\section*{When does the second subband of a silicon channel start to fill?}

A gate draws electrons into a thin sheet at a silicon surface. Confinement splits their motion normal to the surface into subbands. The problems below derive the sheet density at which the second subband of one valley set receives its first electrons at temperature $T=0$.

\paragraph{Conventions.} The silicon fills $z>0$, and the barrier at $z=0$ is infinitely high. The elementary charge $e$ is positive, $\epsilon$ is the absolute permittivity of the silicon, and $N_s$ is the number of electrons per area. Each valley has parabolic bands with mass $m_z$ along $z$ and masses $m_x$, $m_y$ in the plane. The $g_v$ valleys of a set have equal energies, and each state holds two spins. Subbands are counted from $i=1$. Electrons interact through the mean electrostatic field alone.

\subsection*{Problem 1: The field that the electrons feel}

The electron density $n(z)$ integrates to $N_s$. There is no other charge in the silicon, and the field vanishes deep inside it. Find the field at the surface and the average field felt by the electrons.

\paragraph{Solution.} Let $F(z)$ be the field component along $+z$. Gauss's law reads $dF/dz=-en/\epsilon$. With $F(\infty)=0$ it gives
\begin{equation}
F(z)=\frac{e}{\epsilon}\,Q(z),\qquad Q(z)=\int_z^\infty n(z')\,dz' .
\end{equation}
Since $Q(0)=N_s$, the surface field is $eN_s/\epsilon$. For the average, weight $F$ with the density and use $n=-dQ/dz$:
\begin{equation}
\langle F\rangle=\frac{1}{N_s}\int_0^\infty F\,n\,dz
=-\frac{e}{\epsilon N_s}\int_0^\infty Q\,\frac{dQ}{dz}\,dz
=\frac{e}{\epsilon N_s}\,\frac{Q(0)^2}{2}
=\frac{eN_s}{2\epsilon}.
\end{equation}
The shape of $n(z)$ has dropped out. Both results have the form
\begin{equation}
F=f\,\frac{eN_s}{\epsilon},
\label{eq:field}
\end{equation}
with $f=1$ for the surface field and $f=1/2$ for the average field. The triangular-well model replaces $F(z)$ by this constant $F$. The choice $f=1/2$ gives the model the average force that acts on the electrons.

\subsection*{Problem 2: The levels of the triangular well}

An electron has the potential energy $eFz$ for $z>0$, with constant $F>0$. Find its energy levels for motion along $z$ and the gap between the lowest two.

\paragraph{Solution.} The wave function obeys
\begin{equation}
-\frac{\hbar^2}{2m_z}\frac{d^2\psi}{dz^2}+eFz\,\psi=E\psi,\qquad \psi(0)=0,\qquad \psi(\infty)=0.
\end{equation}
Introduce a length and an energy,
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m_zeF}\right)^{1/3},\qquad
W=eF\ell=\left(\frac{\hbar^2}{2m_z}\right)^{1/3}(eF)^{2/3}.
\label{eq:scales}
\end{equation}
They satisfy $\hbar^2/(2m_z\ell^2)=W$. With $s=z/\ell$, division by $W$ leaves
\begin{equation}
\frac{d^2\psi}{ds^2}=\left(s-\frac{E}{W}\right)\psi .
\end{equation}
This is Airy's equation in the variable $s-E/W$. Of its two independent solutions, $\mathrm{Ai}$ decays at large $s$ and $\mathrm{Bi}$ grows, so $\psi\propto\mathrm{Ai}(s-E/W)$. The wall then demands $\mathrm{Ai}(-E/W)=0$. Let $a_1<a_2<\dots$ be the positive numbers with $\mathrm{Ai}(-a_i)=0$. The levels are
\begin{equation}
E_i=a_iW,\qquad a_1=2.3381,\qquad a_2=4.0879.
\label{eq:levels}
\end{equation}
The gap between the lowest two is
\begin{equation}
\Delta E=E_2-E_1=(a_2-a_1)\,W .
\label{eq:gap}
\end{equation}
A higher field raises the gap as $F^{2/3}$, and a heavier $m_z$ lowers it as $m_z^{-1/3}$.

\subsection*{Problem 3: How far one subband fills}

At $T=0$ a subband with its bottom at $E_1$ is filled up to the Fermi level $E_F$. Find its electron density when all other subbands are empty.

\paragraph{Solution.} The occupied wave vectors of one valley, measured from its centre, lie in the ellipse
\begin{equation}
\frac{\hbar^2k_x^2}{2m_x}+\frac{\hbar^2k_y^2}{2m_y}\le E_F-E_1 .
\end{equation}
The semi-axes are $\sqrt{2m_x(E_F-E_1)}/\hbar$ and $\sqrt{2m_y(E_F-E_1)}/\hbar$. The area is therefore
\begin{equation}
A_k=\frac{2\pi m_d}{\hbar^2}(E_F-E_1),\qquad m_d=\sqrt{m_xm_y}.
\end{equation}
Per unit sample area there are $1/(2\pi)^2$ wave vectors per unit of $A_k$. Two spins and $g_v$ valleys give
\begin{equation}
N_s=\frac{2g_v}{(2\pi)^2}A_k=D\,(E_F-E_1),\qquad
D=\frac{g_vm_d}{\pi\hbar^2}.
\label{eq:fill}
\end{equation}
The density of states $D$ is independent of energy, so the Fermi level rises above $E_1$ in proportion to $N_s$.

\subsection*{Problem 4: The onset density}

Combine the three results. Find the density $N_c$ at which the second subband starts to fill, provided that all other valley sets are empty. Show that the second subband is empty below $N_c$.

\paragraph{Solution.} Adding electrons raises the Fermi level, but it also raises the field and widens the gap. Insert \eqref{eq:field} into \eqref{eq:scales}:
\begin{equation}
W=\kappa N_s^{2/3},\qquad
\kappa=\left(\frac{\hbar^2}{2m_z}\right)^{1/3}\left(\frac{fe^2}{\epsilon}\right)^{2/3}.
\label{eq:kappa}
\end{equation}
While the first subband holds all electrons, $E_F-E_1=N_s/D$. The onset is the point where $E_F$ reaches $E_2$:
\begin{equation}
\frac{N_c}{D}=(a_2-a_1)\,\kappa N_c^{2/3}.
\end{equation}
For $N_c>0$, division by $N_c^{2/3}$ gives $N_c^{1/3}=D(a_2-a_1)\kappa$. The cube is
\begin{equation}
\boxed{\;N_c=\left[\frac{g_vm_d(a_2-a_1)}{\pi\hbar^2}\right]^3
\frac{\hbar^2}{2m_z}\left(\frac{fe^2}{\epsilon}\right)^2\;}
\label{eq:onset}
\end{equation}
To find the side on which the second subband is empty, compare the filling with the gap at any density:
\begin{equation}
\frac{N_s/D}{\Delta E}=\frac{N_s^{1/3}}{D(a_2-a_1)\kappa}=\left(\frac{N_s}{N_c}\right)^{1/3}.
\label{eq:ratio}
\end{equation}
The ratio is below 1 for $N_s<N_c$, so the first subband can then hold all electrons with $E_F<E_2$. For $N_s>N_c$ it cannot, and the second subband is occupied.

The units agree: the bracket in \eqref{eq:onset} is an inverse energy times an inverse area, $\hbar^2/m_z$ is an energy times an area, and $e^2/\epsilon$ is an energy times a length. The product is an inverse area.

The formula also shows how the inputs act. Taking $f=1$ instead of $f=1/2$ multiplies $N_c$ by 4. Halving $g_v$ divides $N_c$ by 8, because the same electrons then fill the first subband to twice the energy.

\subsection*{Problem 5: Just above the onset}

Let $N_s$ exceed $N_c$, with the third subband and all other valley sets still empty. Find the density $N_2$ in the second subband.

\paragraph{Solution.} Both subbands have the same $D$. Hence $N_1=D(E_F-E_1)$ and $N_2=D(E_F-E_2)$. Their difference follows from \eqref{eq:ratio}, and their sum is the total:
\begin{equation}
N_1-N_2=D\,\Delta E=N_c^{1/3}N_s^{2/3},\qquad N_1+N_2=N_s .
\end{equation}
Subtracting the first relation from the second gives
\begin{equation}
N_2=\frac{N_s}{2}\left[1-\left(\frac{N_c}{N_s}\right)^{1/3}\right].
\label{eq:second}
\end{equation}
The derivative at the onset is
\begin{equation}
\left.\frac{dN_2}{dN_s}\right|_{N_s=N_c}=\frac12\left(1-\frac23\right)=\frac16 .
\end{equation}
Of each six electrons added just above $N_c$, one goes into the second subband. With a fixed gap the share would be one half. The widening of the gap accounts for the difference.

\subsection*{Problem 6: Keeping the other valleys empty}

Model the silicon conduction band by six ellipsoidal valleys, two on each cube axis. Each has mass $m_l$ along its axis and $m_t<m_l$ across it. The surface normal is $[001]$. The two valleys on this axis form the $\Delta_2$ set, and the other four form the $\Delta_4$ set. Let the $\Delta_4$ band edge lie higher than the $\Delta_2$ edge by an offset $U\ge0$ that does not depend on density. Both sets feel the same constant field. (a) Which $U$ keeps $\Delta_4$ empty up to $N_c$? (b) What happens at $U=0$ if $\Delta_4$ is not kept empty?

\paragraph{Solution.} The masses follow from the orientation:
\begin{equation}
\begin{aligned}
\Delta_2:&\quad g_v=2,\quad m_z=m_l,\quad m_d=m_t,\\
\Delta_4:&\quad g_v'=4,\quad m_z'=m_t,\quad m_d'=\sqrt{m_lm_t}.
\end{aligned}
\end{equation}
The smaller normal mass increases the energy scale \eqref{eq:scales} of $\Delta_4$ by the factor
\begin{equation}
r=\left(\frac{m_l}{m_t}\right)^{1/3}>1 .
\end{equation}
Measured from the $\Delta_2$ edge, the lowest $\Delta_4$ subband starts at $E_1'=U+ra_1W$.

\emph{(a)} Set $y=(N_s/N_c)^{1/3}$ and let $W_c$ be the value of $W$ at $N_c$. Then $W=W_cy^2$, and \eqref{eq:ratio} gives $E_F-E_1=(a_2-a_1)W_cy^3$. The requirement $E_F\le E_1'$ becomes
\begin{equation}
U\ge W_c\left[(a_2-a_1)y^3-(r-1)a_1y^2\right],\qquad 0\le y\le1 .
\end{equation}
As $y$ grows from zero, the bracket first falls from zero. Its derivative changes sign at most once, from negative to positive. The largest value on the interval is thus at one of its ends, and the condition is
\begin{equation}
U\ge U_{\min}=W_c\,\max(0,\;a_2-ra_1).
\label{eq:umin}
\end{equation}

\emph{(b)} Let $U=0$ and $ra_1<a_2$. The bracket then vanishes at a value $y<1$, and $\Delta_4$ starts to fill at
\begin{equation}
N_4=N_c\left[\frac{(r-1)a_1}{a_2-a_1}\right]^3<N_c .
\label{eq:n4}
\end{equation}
Beyond $N_4$ the electrons are shared. When $E_F$ reaches $E_2$, the first $\Delta_2$ subband holds $D(a_2-a_1)W$. The first $\Delta_4$ subband holds $D'(a_2-ra_1)W$, with $D'=g_v'm_d'/(\pi\hbar^2)$. The next subbands, at $a_3W$ and $ra_2W$, lie above $a_2W$ and are empty. With $W=\kappa N_s^{2/3}$ and the total density in \eqref{eq:field}, the second $\Delta_2$ subband starts to fill at
\begin{equation}
N_c^{(0)}=N_c\left[1+\frac{D'}{D}\,\frac{a_2-ra_1}{a_2-a_1}\right]^3 .
\label{eq:nfree}
\end{equation}
This exceeds $N_c$, because $\Delta_4$ takes up part of the charge. Equation \eqref{eq:onset} therefore applies to $\Delta_2$ when the offset satisfies \eqref{eq:umin}.

\subsection*{Problem 7: The $\Delta_2$ ladder of Si(001)}

A model channel for a cryogenic silicon device has $f=1/2$ and $g_v=2$. Its relative permittivity is the compiled static value 11.7 for silicon (300 K, Ioffe Institute), which the model keeps at $T=0$. The assumed masses are $m_l=0.92\,m_0$ and $m_t=0.19\,m_0$, where $m_0$ is the free-electron mass. An assumed offset $U=80$ meV raises the $\Delta_4$ edge. Find $N_c$, check that $\Delta_4$ is empty there, and judge a working density of 0.01 nm$^{-2}$. For conversion, $1\,\mathrm{nm}^{-2}=10^{14}\,\mathrm{cm}^{-2}$.

\paragraph{Solution.} \emph{Step 1: density of states.} With $m_d=m_t$, \eqref{eq:fill} gives $D=1.59$ eV$^{-1}$\,nm$^{-2}$.

\emph{Step 2: onset.} With $m_z=m_l$, \eqref{eq:onset} gives
\begin{equation}
N_c=0.531\ \mathrm{nm}^{-2}.
\end{equation}

\emph{Step 3: field and gap.} At this density the model field \eqref{eq:field} is 0.410 V/nm. The length scale is $\ell=0.466$ nm, and the energy scale is $W_c=191$ meV. The gap is $\Delta E=334$ meV. It equals $N_c/D$, as the onset condition requires.

\emph{Step 4: the other valleys.} The mass ratio gives $r=1.692$ and $ra_1=3.956$, which is below $a_2=4.088$. The offset needed is
\begin{equation}
U_{\min}=25.3\ \mathrm{meV}.
\end{equation}
The assumed $U$ is larger, so $\Delta_4$ is empty up to $N_c$ and the result of Step 2 stands.

Without the offset, $\Delta_4$ would start to fill at $N_4=0.419$ nm$^{-2}$, before the second $\Delta_2$ subband. By \eqref{eq:nfree}, the latter would then wait until $N_c^{(0)}=1.26$ nm$^{-2}$, which is 2.37 times $N_c$.

\emph{Step 5: the working density.} The filling and the gap at the two densities are:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Working density & Onset \\
\hline
$N_s$ (nm$^{-2}$) & 0.01 & 0.531 \\
$E_F-E_1$ (meV) & 6.30 & 334 \\
$\Delta E$ (meV) & 23.7 & 334 \\
$(E_F-E_1)/\Delta E$ & 0.266 & 1 \\
\hline
\end{tabular}
\end{center}

At the working density the Fermi level lies below the second subband by the difference of the two energies, 17.4 meV. The channel has one occupied subband at $T=0$.

The filling energy $N_s/D$ lies well below the gap $\Delta E$ at the working density, but it rises more steeply and overtakes the gap at $N_c$. Both energies are plotted against $N_s$ on logarithmic axes for the $\Delta_2$ ladder, with $f=1/2$, $g_v=2$, relative permittivity 11.7, $m_l=0.92\,m_0$ and $m_t=0.19\,m_0$ held fixed. Above $N_c$, the line $N_s/D$ is the energy to which the first subband would have to fill to hold all electrons alone.

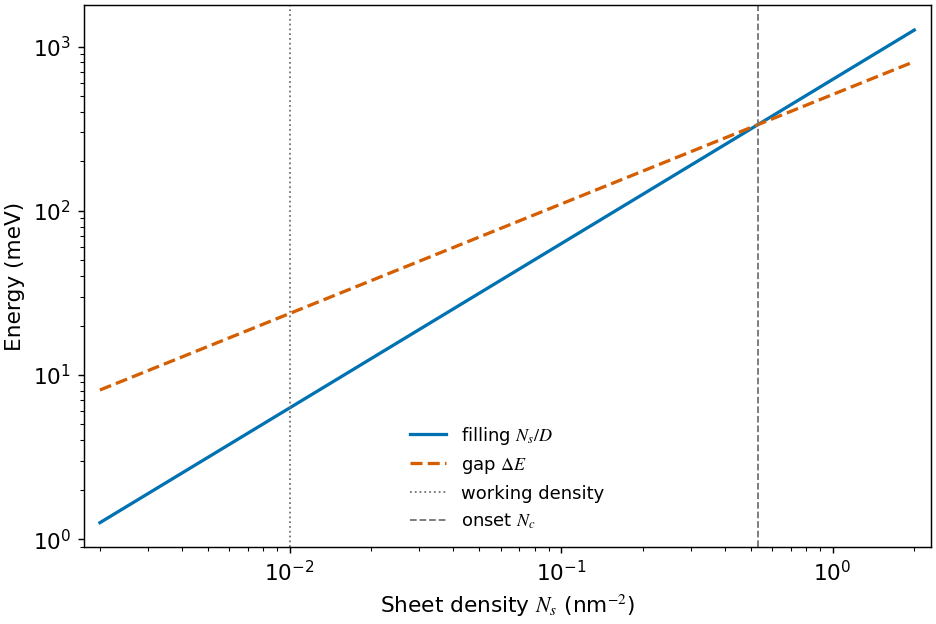

\emph{Step 6: beyond the onset.} At $N_s=1.2\,N_c$ the same offset still keeps $\Delta_4$ empty, and the third $\Delta_2$ subband is empty too. Equation \eqref{eq:second} then places 2.95\% of the electrons in the second subband.

These values belong to the model with the assumed masses and offset. Within it, $N_c$ scales as $m_t^3/m_l$. A relative change of $m_t$ by a small amount $\delta$ therefore changes $N_c$ by $3\delta$ to first order, and the same relative change of $m_l$ changes it by $-\delta$.